Ran the zero-temperature dispersion energy $U$ for two pairs of model atoms, both atoms of a pair alike, each with a single excitation frequency $\omega$. I multiplied by $R^6$, so a flat curve means the ordinary van der Waals law. The legend keeps $\omega$ of pair Q to itself, but the magenta bend looks like the green one moved to the right.

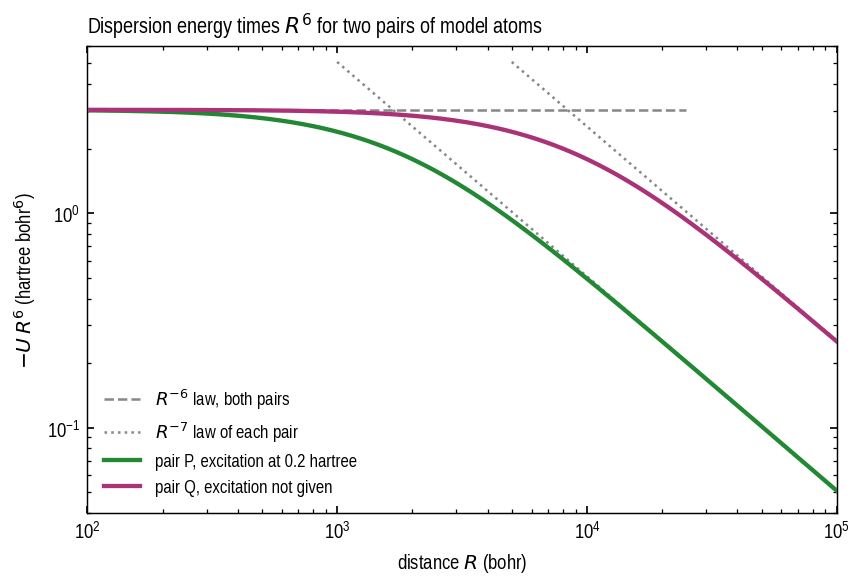

Why would it be? The bend comes from retardation: the field needs a time $R/c$ to cross, and the atom's own clock runs at $1/\omega$. If only their ratio counts, then

$$-UR^6=C_6\,f(\omega R/c),$$

with the same $f$ for both pairs. The plateau $C_6$ is shared too, so on a logarithmic axis a change of $\omega$ can only slide the curve sideways.

Measure the slide where the dotted lines cut the dashed one. The left crossing is near $1.7\times10^3$ bohr. Reading the right one and dividing, I get a factor of 5, so

$$\omega_Q\approx\frac{0.2}{5}=0.04\ \text{hartree}.$$

Those crossings use only the two limiting laws. The bend between them is a separate test: magenta at $10^4$ bohr should stand as high as green at $2\times10^3$. I run a ruler across, and it does. A broad spread of excitations in Q would have bent the curve differently.

The plateau now gives up a second hidden number. For one excitation per atom, $C_6=\tfrac34\,\omega\,\alpha^2$, with $\alpha$ the static polarizability. Taking $C_6\approx3.0$ hartree bohr⁶ from the axis,

$$\alpha_Q\approx\sqrt{\frac{4\times3.0}{3\times0.04}}=10\ \text{bohr}^3,$$

against about 4.5 for P.

So Q's atoms are slower but softer, and close in the two effects cancel exactly. Far out, only $\alpha^2$ is left to set the strength. That is the gap between the curves at the right edge: the sluggish pair attracts five times as strongly.